# How deep is "deep"? The free surface and the energy of a buried SiGe wire

A coherent inclusion of volume $V$ with isotropic misfit $f$, in an unbounded isotropic matrix of equal moduli, stores the elastic energy

$$W_\infty=\frac{E f^2}{1-\nu}\,V ,$$

whatever its shape. Here $E$ is Young's modulus and $\nu$ is Poisson's ratio. The energy counts inclusion and matrix together. The assumption examined here is that the matrix is unbounded. A wire under a wafer surface has a traction-free plane at a finite depth, and this plane lowers the energy.

## Premises and conventions

- Elasticity is linear and isotropic, with the same $E$ and $\nu$ in wire and matrix.
- The misfit $f$ is the stress-free linear expansion of the wire material relative to the matrix. A positive $f$ means a larger natural lattice parameter in the wire.
- Strains $\varepsilon_{ij}$ are total strains, measured from the unstrained matrix lattice. The elastic strain is $\varepsilon_{ij}-f\delta_{ij}$ in the wire and $\varepsilon_{ij}$ in the matrix.
- The wire is infinitely long along $y$, so $\varepsilon_{yy}=0$. Energies of the wire are per unit length, and its cross-section $S$ replaces $V$.
- The solid fills $z>0$, with $z$ measured downward from the planar surface.

The shear modulus is $G=E/[2(1+\nu)]$. The trace of the total strain is written $\theta=\varepsilon_{kk}$.

## Where the assumption enters

The energy is half the integral of stress times elastic strain. The body carries no external load, so the integral of $\sigma_{ij}\varepsilon_{ij}$ over the whole body vanishes by the divergence theorem. What remains is an integral over the inclusion $\Omega$:

$$W=-\frac f2\int_\Omega \sigma_{kk}\,dV,\qquad \sigma_{kk}=\frac{E}{1-2\nu}\,(\theta-3f).$$

This step holds with or without a free surface, because a traction-free surface does no work. The energy therefore depends on the shape and the surroundings through the integral of $\theta$ over the inclusion.

In the unbounded matrix, put $\mathbf u=\nabla\phi$. Equilibrium is satisfied by

$$\nabla^2\phi=m\,\chi,\qquad m=\frac{1+\nu}{1-\nu}\,f,$$

where $\chi$ is 1 inside the inclusion and 0 outside. Since $\theta=\nabla^2\phi$, the trace equals $m$ at every inside point, for every shape. Then

$$\sigma_{kk}=\frac{E}{1-2\nu}(m-3f)=-\frac{2Ef}{1-\nu},$$

and the energy formula gives $W_\infty$.

The unbounded matrix enters when this $\phi$ is accepted as the full solution. Its field meets the condition of decay at infinity, but it leaves tractions on the plane $z=0$. A free surface requires a second field that cancels them, and the trace of that field changes the energy.

## The field that clears the surface

Take first a round wire of radius $a$ centred at depth $d>a$. Outside it, the unbounded solution is

$$\phi=A\ln r,\qquad A=\frac{m a^2}{2},\qquad r^2=x^2+(z-d)^2 .$$

This $\phi$ is harmonic outside the wire, so the tractions it leaves on $z=0$ are $\sigma_{xz}=2G\,\phi_{,xz}$ and $\sigma_{zz}=2G\,\phi_{,zz}$. A comma denotes a derivative.

Introduce the mirror potential

$$\tilde\phi=A\ln\tilde r,\qquad \tilde r^2=x^2+(z+d)^2 .$$

Its singular point lies outside the solid. On the surface, $\tilde\phi_{,zz}=\phi_{,zz}$ and $\tilde\phi_{,xz}=-\phi_{,xz}$. Try the correction

$$\mathbf u^c=\alpha\nabla\tilde\phi+\beta z\nabla\tilde\phi_{,z}+\gamma\,\tilde\phi_{,z}\,\mathbf e_z .$$

Three conditions fix the coefficients:

1. Equilibrium, $(1-2\nu)\nabla^2\mathbf u^c+\nabla\theta^c=0$, gives $\gamma=-(3-4\nu)\beta$.
2. Zero total shear traction gives $\alpha-(1-2\nu)\beta=1$.
3. Zero total normal traction gives $\alpha-2(1-\nu)\beta=-1$.

Subtracting the third from the second yields $\beta=2$. Hence $\alpha=3-4\nu$ and $\gamma=-2(3-4\nu)$. In components,

$$u_x^c=(3-4\nu)\tilde\phi_{,x}+2z\tilde\phi_{,xz},\qquad
u_z^c=-(3-4\nu)\tilde\phi_{,z}+2z\tilde\phi_{,zz}.$$

The trace of this field is

$$\theta^c=-4(1-2\nu)\,\tilde\phi_{,zz}
=-4(1-2\nu)A\,\frac{x^2-(z+d)^2}{[x^2+(z+d)^2]^2}.$$

## The first correction to the energy

At the wire centre, $x=0$ and $z=d$, so

$$\theta^c=\frac{(1-2\nu)A}{d^2}.$$

The function $\theta^c$ is harmonic throughout the wire. By the mean-value theorem, its average over the disk equals its value at the centre. The energy change is

$$\Delta W=-\frac f2\,\frac{E}{1-2\nu}\,\theta^c(\text{centre})\,\pi a^2
=-\frac{E f^2(1+\nu)}{4(1-\nu)}\,\frac{\pi a^4}{d^2}.$$

Division by $W_\infty=Ef^2\pi a^2/(1-\nu)$ gives

$$\boxed{\frac{\Delta W}{W_\infty}=-\frac{1+\nu}{4}\,\frac{a^2}{d^2}}$$

For a round wire this holds at every depth $d>a$ under the stated premises. The sign follows from the extra trace: it has the sign of $f$, so the surface lets the misfitting wire move closer to its natural volume. The misfit cancels from the ratio, so a compressed and a stretched wire have the same fractional correction.

### Other cross-sections

For a general section of area $S$, each area element acts as a small round source. Superposition replaces the disk result by

$$\frac{\Delta W}{W_\infty}=\frac{1+\nu}{\pi}\,S\,\langle k\rangle,\qquad
k=\frac{X^2-Z^2}{(X^2+Z^2)^2},$$

with $X=x-x'$ and $Z=z+z'$. The brackets average both points over the section. Let $d$ now be the depth of the centroid. When the section is small compared with $d$, $Z\to2d$ and $X\to0$, which gives

$$\frac{\Delta W}{W_\infty}\simeq-\frac{(1+\nu)S}{4\pi d^2}.$$

The first correction thus depends on area and depth, and is still independent of the shape of the section.

Shape enters at the next order. Write $s=z-d$ and use $k=-\mathrm{Re}\,(Z+iX)^{-2}$. The terms linear in size average to zero about the centroid, and the quadratic terms multiply the first correction by

$$1+\frac{3\left(\langle s^2\rangle-\langle x^2\rangle\right)}{2d^2}.$$

For a rectangle of width $w$ and height $h$, this factor is $1+(h^2-w^2)/(8d^2)$. At equal area and centroid depth, a wide section therefore gains less from the surface than a tall one at this order.

### A rectangle at finite depth

For a rectangle the average can be reduced to one integral. Integrating $k$ over both horizontal positions gives $-\ln(1+w^2/Z^2)$. The two vertical positions enter through their sum, which has a triangular distribution. Therefore

$$\frac{\Delta W}{W_\infty}=-\frac{(1+\nu)h}{\pi w}\int_0^1(1-t)
\left[\ln\!\left(1+\frac{w^2}{(2d+ht)^2}\right)+\ln\!\left(1+\frac{w^2}{(2d-ht)^2}\right)\right]dt ,$$

for $d>h/2$. This expression includes all orders in size over depth.

It also recovers the layer limit. At fixed $h$ and $d$, the logarithms grow more slowly than $w$, so the ratio tends to zero as $w\to\infty$. A wide coherent layer has the energy density $Ef^2/(1-\nu)$ at any depth. The small-section formula does not apply to that limit, because it assumes $w\ll d$.

## Size of the correction for a buried SiGe wire

Consider a Si$_{1-x}$Ge$_x$ wire in Si with $x$ = 0.3. Its section is 30 nm wide and 10 nm high, and its centroid lies 40 nm below the surface.

The compiled elastic constants of Si are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018). The isotropic model takes its moduli from their Voigt averages:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)} .$$

This gives $E$ = 166 GPa and $\nu$ = 0.218. The same moduli are assigned to the wire. The misfit is modelled as $f=xf_1$ with an assumed $f_1$ = 0.04, so $f$ = 0.0120.

The unbounded-matrix energy of the model wire is 57.1 eV per nm of length. The steps for the surface correction are:

1. The area is $S=wh$ = 300 nm².
2. The first correction, $(1+\nu)S/(4\pi d^2)$, is a reduction of 1.82 %.
3. In energy, this is a reduction of 1.04 eV per nm.
4. The rectangle integral gives a reduction of 1.71 %, or 0.978 eV per nm.

The table compares three sections of equal area at three centroid depths. The upright rectangle has width and height exchanged. For the round wire, the first correction is the complete surface correction of the model.

| Centroid depth (nm) | Flat rectangle: reduction (%) | Round wire: reduction (%) | Upright rectangle: reduction (%) |
|---:|---:|---:|---:|
| 20 | 5.88 | 7.27 | 9.88 |
| 40 | 1.71 | 1.82 | 1.94 |
| 80 | 0.447 | 0.454 | 0.461 |

Each row shows how the surface removes shape independence: equal areas at equal depth have different energies. The differences between the columns shrink as the wire goes deeper, in line with the factor derived above.

Replacing the first correction by the rectangle integral separates the rectangles from the round wire, as the plot of the energy reduction against centroid depth shows for a fixed area of 300 nm², rectangle sides of 30 nm and 10 nm, and $\nu$ = 0.218. The upright rectangle has the largest reduction and the flat one the smallest throughout the plotted range, and the three curves draw together with depth.

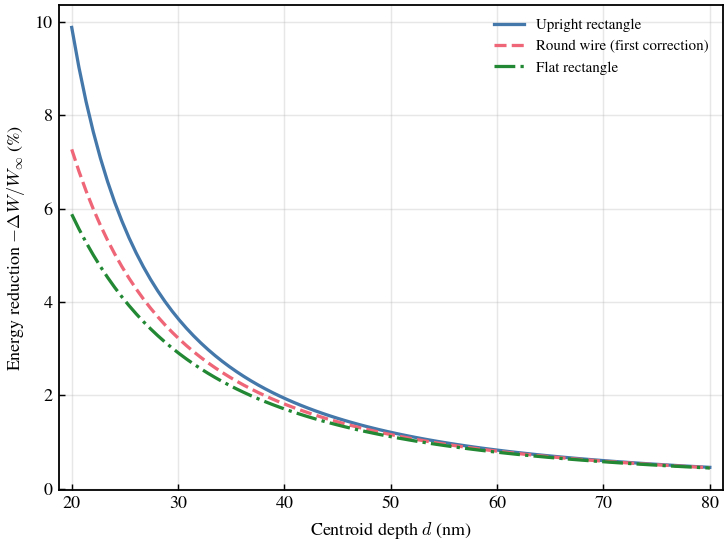

## Turning the correction into a depth criterion

Let $\tau$ be the largest acceptable fractional error from leaving out the surface. The first correction gives the depth

$$d_\tau=\sqrt{\frac{(1+\nu)S}{4\pi\tau}} .$$

For $\tau$ = 1 % and the area above, $d_\tau$ = 53.9 nm. For a round wire, any greater centre depth meets the tolerance. Halving the tolerance multiplies the required depth by $\sqrt2$, while doubling both width and height doubles it.

For a round wire there is also a bound that needs no depth. Since $a<d$, the reduction stays below $(1+\nu)/4$, which is 30.4 % for the moduli used here. The unbounded-matrix formula is thus an upper value for the energy of the buried round wire, and the boxed correction supplies the difference.